\section*{Mirror symmetry and the conversion of TM0 to TE1}

\textbf{Student.} TM0 is polarised vertically and TE1 horizontally. How can a straight taper turn one into the other?

\textbf{Lecturer.} In the full vector problem, these labels name the dominant electric component, while the other components are present too. So we sort modes by mirror parity. Take $x$ across the strip, $y$ upwards, $z$ along the straight axis, and the time factor $e^{-i\omega t}$. The medium is linear, isotropic and nonmagnetic, with relative permittivity $\varepsilon(x,y,z)$:
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E .
\end{equation}
Let $S=\mathrm{diag}(-1,1,1)$ reflect left and right, and define
\begin{equation}
\mathbf E'(\mathbf r)=S\,\mathbf E(S\mathbf r),\qquad
\mathbf H'(\mathbf r)=-S\,\mathbf H(S\mathbf r).
\end{equation}

\textbf{Student.} Why the extra minus sign for $\mathbf H$?

\textbf{Lecturer.} It comes from the curl. Write $s_i$ for the diagonal entries of $S$. For three different indices, $s_js_k=(\det S)\,s_i=-s_i$. The chain rule then gives
\begin{equation}
\nabla\times\mathbf E'(\mathbf r)=-S\,(\nabla\times\mathbf E)(S\mathbf r)=i\omega\mu_0\mathbf H'(\mathbf r).
\end{equation}
The same step for the second equation gives
\begin{equation}
\nabla\times\mathbf H'(\mathbf r)=S\,(\nabla\times\mathbf H)(S\mathbf r)=-i\omega\varepsilon_0\,\varepsilon(S\mathbf r)\,\mathbf E'(\mathbf r).
\end{equation}
If $\varepsilon(S\mathbf r)=\varepsilon(\mathbf r)$ throughout the taper, the reflected field solves the same equations. A field has parity $m_x=\pm1$ if reflection multiplies it by $m_x$. For the up-down mirror, use $\mathrm{diag}(1,-1,1)$ in place of $S$ and call the parity $m_y$.

\textbf{Student.} TE0 and TM0 are both even about the centre. Surely they share a parity?

\textbf{Lecturer.} Their dominant components are even functions, but reflection also reverses the vector component $E_x$. By definition here, TE0 has dominant $E_x$ even in $x$, TE1 has dominant $E_x$ odd in $x$, and TM0 has dominant $E_y$ even in $x$. All three are even in $y$ when the up-down mirror exists. Hence
\begin{equation}
\begin{array}{c|ccc}
 & \mathrm{TE0} & \mathrm{TE1} & \mathrm{TM0}\\ \hline
m_x & -1 & +1 & +1\\
m_y & +1 & +1 & -1
\end{array}
\end{equation}
The row for $m_y$ applies if the section has the up-down mirror.

\textbf{Student.} That sorts the modes of the ends. The taper in between is not uniform.

\textbf{Lecturer.} Treat it as one scattering problem. Let the end guides be uniform and lossless, with modes that carry the labels above. Assume that a prescribed incoming wave, with outgoing waves otherwise, determines the field uniquely. Send in TM0. Reflection yields another solution with the same incoming wave, since TM0 has $m_x=+1$. Uniqueness makes the two solutions equal, so the entire field has $m_x=+1$.

The amplitude of output mode $n$, of power $P_n$, follows from power orthogonality:
\begin{equation}
a_n=\frac{1}{4P_n}\int\left(\mathbf E\times\mathbf h_n^*+\mathbf e_n^*\times\mathbf H\right)\cdot\hat{\mathbf z}\;dx\,dy .
\end{equation}
For a field of parity $m_x$, the components $E_x$ and $H_y$ acquire $-m_x$ when $x\to-x$, while $E_y$ and $H_x$ acquire $m_x$. Each product in the integrand therefore acquires $m_x m_{x,n}$. The change of variable $x\to-x$ gives
\begin{equation}
a_n=m_x\,m_{x,n}\,a_n .
\end{equation}
With $m_x=+1$ and $m_{x,\mathrm{TE0}}=-1$, we get $a_{\mathrm{TE0}}=0$. For TE1 the equation reads $a_n=a_n$, so this mirror permits conversion without fixing its amount.

\textbf{Student.} And with the up-down mirror as well?

\textbf{Lecturer.} If the whole taper is symmetric about the same plane $y=0$, repeat the argument with $m_y$. TM0 has $-1$ and TE1 has $+1$, so $a_{\mathrm{TE1}}=0$.

\textbf{Student.} Then their dispersion curves must cross?

\textbf{Lecturer.} They cross if their order reverses. Consider a uniform section with real, positive $\varepsilon$ and fields $\mathbf h(x,y)e^{i\beta z}$. Put $k=\omega/c$, $\eta=1/\varepsilon$ and $\mathbf D=(\partial_x,\partial_y,i\beta)$. Eliminating $\mathbf E$ gives
\begin{equation}
\mathbf D\times(\eta\,\mathbf D\times\mathbf h)=k^2\mathbf h,\qquad \mathbf D\cdot\mathbf h=0 .
\end{equation}
For fields that decay sideways, integration by parts gives the Hermitian matrix elements
\begin{equation}
\Theta_{ab}=\int\eta\,(\mathbf D\times\mathbf h_a)^*\cdot(\mathbf D\times\mathbf h_b)\,dx\,dy .
\end{equation}
If $\eta$ is even in $y$, the integrand acquires $m_{y,a}m_{y,b}$ under $y\to-y$. Elements between opposite parities vanish, and the eigenproblem splits into two independent blocks. Follow TM0 and TE1 as isolated guided eigenvalues, continuous within their own blocks, while the width changes at fixed $\beta$. If the sign of $k^2_{\mathrm{TM0}}-k^2_{\mathrm{TE1}}$ reverses, the difference passes through zero. The curves cross there, because no element joins the blocks.

\textbf{Student.} Sloping sidewalls might simply move the crossing to another width.

\textbf{Lecturer.} Test that with two normalised, orthogonal fields, one TM0-like and one TE1-like. Let $A_T,A_E$ be their diagonal elements divided by $\beta^2$, and let $C$ be the real off-diagonal element divided by $\beta^2$. The eigenvalues of this two-field model are
\begin{equation}
\frac{k_\pm^2}{\beta^2}=\frac{A_T+A_E}{2}\pm\frac12\sqrt{(A_T-A_E)^2+4C^2}.
\end{equation}
Equality needs both $A_T=A_E$ and $C=0$. The up-down mirror supplies the second condition. Without it, $C$ has to be calculated.

\textbf{Student.} Then calculate it for a silicon nitride strip.

\textbf{Lecturer.} Take a model strip of that kind, with assumed relative permittivities 4.0 in the core and 2.1 in the surrounding cladding. Its height is $d=$ 600 nm, and $\beta=$ 0.007 nm$^{-1}$. At half height its width is $w$, and the core occupies
\begin{equation}
|y|<\frac d2,\qquad |x|<\frac w2\left(1-\frac{2\sigma y}{d}\right),
\end{equation}
with an assumed slope parameter $\sigma=$ 0.04. Keeping $\sigma$ fixed means that the model section is stretched horizontally when $w$ changes.

Assume trial extents $a=w/4$ and $b=d/2$, and set $u=x/a$, $v=y/b$, $p=(\beta a)^{-2}$, $r=(\beta b)^{-2}$. The trial fields, before normalisation, are
\begin{equation}
\begin{aligned}
\mathbf h_T&=\left(g,\,0,\,\tfrac{i}{\beta}\partial_xg\right),&\qquad g&=e^{-(u^2+v^2)/2},\\
\mathbf h_E&=\left(0,\,f,\,\tfrac{i}{\beta}\partial_yf\right),& f&=u\,g .
\end{aligned}
\end{equation}
Both satisfy $\mathbf D\cdot\mathbf h=0$ and have the required parities. Their overlap integrand is odd in $v$, so they are orthogonal. Differentiation gives
\begin{equation}
\begin{aligned}
\mathbf D\times\mathbf h_T&=\beta g\left(i\sqrt{pr}\,uv,\; i[1+p(1-u^2)],\;\sqrt r\,v\right),\\
\mathbf D\times\mathbf h_E&=\beta g\left(-iu[1+r(1-v^2)],\; i\sqrt{pr}\,v(1-u^2),\;\sqrt p\,(1-u^2)\right).
\end{aligned}
\end{equation}
The squared lengths and the scalar product, divided by $\beta^2g^2$, are
\begin{equation}
\begin{aligned}
F_T&=[1+p(1-u^2)]^2+rv^2+pr\,u^2v^2,\\
F_E&=u^2[1+r(1-v^2)]^2+p(1+rv^2)(1-u^2)^2,\\
K&=\sqrt{pr}\,v\left[2-3u^2-ru^2(1-v^2)+p(1-u^2)^2\right].
\end{aligned}
\end{equation}
The norms, in units of $ab$, are $N_T=\pi(1+p/2)$ and $N_E=\pi(1+r/2)/2$. Therefore
\begin{equation}
\begin{aligned}
A_j&=\frac1{N_j}\iint\eta F_j\,e^{-u^2-v^2}\,du\,dv,\qquad j=T,E,\\
C&=\frac1{\sqrt{N_TN_E}}\iint\eta K\,e^{-u^2-v^2}\,du\,dv .
\end{aligned}
\end{equation}
The core is now $|v|<1$, $|u|<2(1-\sigma v)$.

\textbf{Student.} First make the walls vertical.

\textbf{Lecturer.} Then $\sigma=0$, and $C=0$ because $K$ is odd in $v$. The difference $A_T-A_E$ changes sign at $w=$ 2960 nm, so the two model curves cross.

With $\sigma=$ 0.04, the diagonal elements agree at $w=$ 2970 nm. There the sidewalls lean 11.2 degrees from the vertical, since the tangent of that angle is $\sigma w/d$. The remaining element has magnitude $|C|=$ 9.85 × 10⁻⁵. The vacuum wavelengths at the chosen $\beta$ follow from
\begin{equation}
\lambda_\pm=\frac{2\pi}{\beta\sqrt{A_T\pm|C|}} .
\end{equation}
They are $\lambda_+=$ 1551.07 nm and $\lambda_-=$ 1551.53 nm, a separation of 0.456 nm.

\textbf{Student.} So the crossing has not just moved?

\textbf{Lecturer.} No. At equal diagonal elements and nonzero $C$, each eigenvector contains TM0 and TE1 with equal weight. The difference $A_T-A_E$ changes sign at this width, so the dominant field on each separated curve changes from one to the other. In this model, the slope has opened the crossing by removing the up-down mirror. The left-right mirror remains, and conversion of TM0 to TE0 stays forbidden.

With vertical walls the TM0 and TE1 curves cross, whereas with $\sigma=$ 0.04 the two curves bend away from each other and leave a gap. The figure shows the vacuum wavelengths $2\pi/k$ of the two-field model against the width $w$, with $\beta=$ 0.007 nm$^{-1}$, $d=$ 600 nm and both permittivities held fixed.

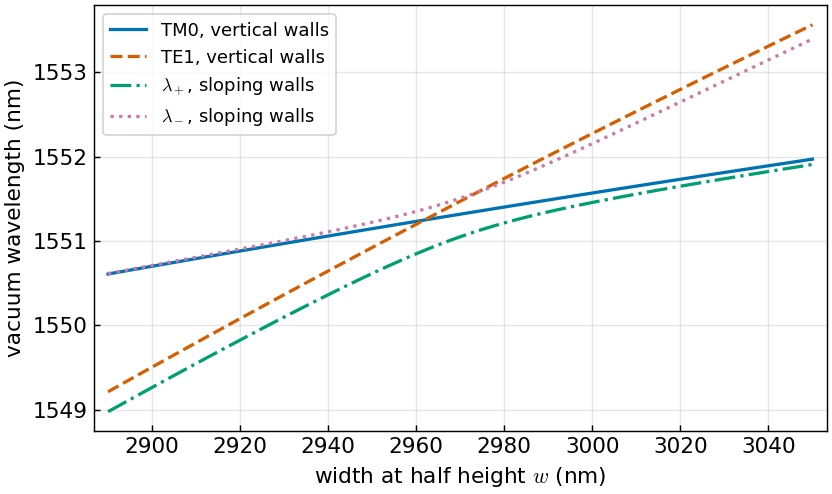

